# When does lengthening a straight fin remove more heat?

## Model and conventions

I take a straight rectangular fin of thickness $t$, width $w$ and length $L$. Its base is held at a fixed temperature above that of the air. The coordinate $x$ runs from the base to the tip, and $\theta(x)$ is the local temperature minus the air temperature, with $\theta(0)=\theta_b>0$.

My premises are these:

- The state is steady, and $\theta$ depends on $x$ alone.
- The conductivity $k$ and the heat transfer coefficient $h$ are constants.
- The two wide faces and the tip have the same $h$, and so does the bare base patch of area $wt$ that is left when $L=0$.
- The fin is wide, which I express by letting the two narrow edges shed no heat.

The heat balance of a slice $dx$ is $k\,wt\,\theta''\,dx = 2w\,h\,\theta\,dx$, so

$$\theta''=m^2\theta,\qquad m^2=\frac{2h}{kt}. \tag{1}$$

The tip condition is $-k\,\theta'(L)=h\,\theta(L)$. The heat removed equals the heat that enters through the base, $q=-k\,wt\,\theta'(0)$.

## Wrong attempt: full thickness in the Biot number

**This attempt contains an error, and the criterion it ends with is false.**

I define $\beta=h/(mk)$. The solution of (1) that meets both end conditions is

$$\frac{\theta(x)}{\theta_b}=\frac{\cosh m(L-x)+\beta\sinh m(L-x)}{\cosh mL+\beta\sinh mL}. \tag{2}$$

Its slope at the base gives

$$q=k\,wt\,m\,\theta_b\,\frac{\beta+\tanh mL}{1+\beta\tanh mL}. \tag{3}$$

I differentiate with respect to the length:

$$\frac{dq}{dL}=k\,wt\,m^2\theta_b\,\frac{1-\beta^2}{(\cosh mL+\beta\sinh mL)^2}. \tag{4}$$

The sign is that of $1-\beta^2$. I recognise $\beta^2$ as the Biot number of the fin and insert its thickness:

$$\beta^2=\mathrm{Bi}=\frac{ht}{k}\qquad\text{(wrong)}. \tag{5}$$

I conclude that lengthening the fin raises the heat removed only if $ht/k<1$, and that at $ht/k=1$ the heat removed is independent of length (wrong).

## The symptom

I test the claimed equality case, $k=ht$. Line (5) then gives $\beta=1$, and (3) reduces to $q=k\,wt\,m\,\theta_b$ for every length. From (1), $km=\sqrt{2hk/t}$, which is $\sqrt2\,h$ when $k=ht$. The attempt therefore predicts

$$q=\sqrt2\;h\,wt\,\theta_b$$

at every length, including $L=0$. But at $L=0$ there is no fin. The bare patch has area $wt$ and excess temperature $\theta_b$, so it sheds $h\,wt\,\theta_b$. The two values differ by a factor $\sqrt2$, so a line of the attempt is false.

## The faulty line

The fault is in (5). The value of $\beta^2$ is already fixed by its definition and by (1):

$$\beta^2=\frac{h^2}{k^2m^2}=\frac{h^2}{k^2}\,\frac{kt}{2h}=\frac{ht}{2k}. \tag{6}$$

The length in this Biot number is the cross section divided by the perimeter that sheds heat, $wt/(2w)=t/2$. Two faces drain one cross section, so each face is assigned half the thickness. By inserting $t$, I counted one cooled face in (5) after counting two in (1).

## Mended derivation

Lines (1) to (4) stand. I put (6) into (4) and use $k\,t\,m^2=2h$:

$$\frac{dq}{dL}=2hw\,\theta_b\,\frac{1-\dfrac{ht}{2k}}{(\cosh mL+\beta\sinh mL)^2}. \tag{7}$$

The denominator is positive and the bracketed difference does not contain $L$, so the sign is the same at every length:

- If $ht/(2k)<1$, each added length raises the heat removed.
- If $ht/(2k)=1$, the heat removed is $h\,wt\,\theta_b$ at every length.
- If $ht/(2k)>1$, each added length lowers it.

Since $q$ starts from the bare-patch value at $L=0$, the fin beats the bare patch if and only if

$$\boxed{\frac{ht}{2k}<1}$$

**A check without the full solution.** I add a first sliver of length $dL$ to the bare patch. Its two faces contribute $2hw\,\theta_b\,dL$. The heat leaving the tip has to cross the sliver, which lowers the tip temperature by $(h\theta_b/k)\,dL$ and the tip loss by $h\,wt\,(h\theta_b/k)\,dL$. To first order in $dL$ the net change is

$$dq=2hw\,\theta_b\left(1-\frac{ht}{2k}\right)dL,$$

which is (7) at $L=0$. The factor 2 comes from the two faces.

**Why length drops out at equality.** With $\beta=1$, (2) becomes $\theta=\theta_b e^{-mx}$, and $km=h$. The heat flux through any cross section is then $km\theta=h\theta$, which equals the flux a tip would shed at that position. Cutting the fin there leaves the rest of the profile unchanged.

## Size of the error for a sink fin in forced air

The slip halves the permitted $h$ at fixed $t$ and $k$: it gives $k/t$ instead of $2k/t$. Between these two values it reverses the verdict. At $ht/k=3/2$, for example, the slip says that lengthening does harm, whereas (3) rises from the bare-patch heat towards $2/\sqrt3$ times that heat.

The curve for $ht/k=2$ stays level at the bare-patch heat. Plotted is the heat removed (3), divided by the bare-patch heat $h\,wt\,\theta_b$, against $L/t$, with $ht/k$ held fixed along each curve. The curves for $ht/k=1$ and $ht/k=3/2$ rise with length, although the slip calls the first level and the second falling, and the curve for $ht/k=3$ falls.

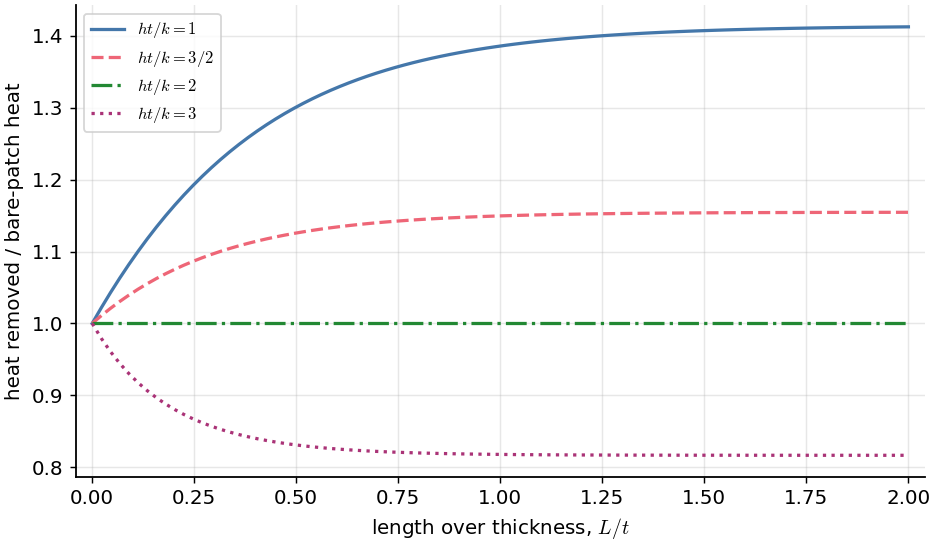

To put numbers on an aluminium sink fin, I use a model metal fin with an assumed conductivity of 200 W/(m K) and an assumed forced-air coefficient of 50 W/(m² K). The fin is 1 mm thick, 30 mm long and 50 mm wide, and its base is 40 K above the air.

The slip also spoils the gain over the bare patch. Since $km=h/\beta$, (3) gives

$$G=\frac{q}{h\,wt\,\theta_b}=\frac{1+\beta^{-1}\tanh mL}{1+\beta\tanh mL}. \tag{8}$$

For the slip column I keep the correct $m$ from (1) and put $\beta=\sqrt{ht/k}$ into (8). The heat is then $G$ times the bare-patch heat of 0.100 W.

| Quantity | Mended | With the slip |
|---|---:|---:|
| Biot number | 1.25 × 10⁻⁴ | 2.50 × 10⁻⁴ |
| Limiting $h$, W/(m² K) | 4.00 × 10⁵ | 2.00 × 10⁵ |
| Gain $G$ | 53.0 | 37.7 |
| Heat removed, W | 5.30 | 3.77 |

The assumed $h$ lies below both limits, so the slip leaves the yes-or-no verdict for this model fin unchanged. Carried into the gain, however, it understates the heat removed by 28.9 %.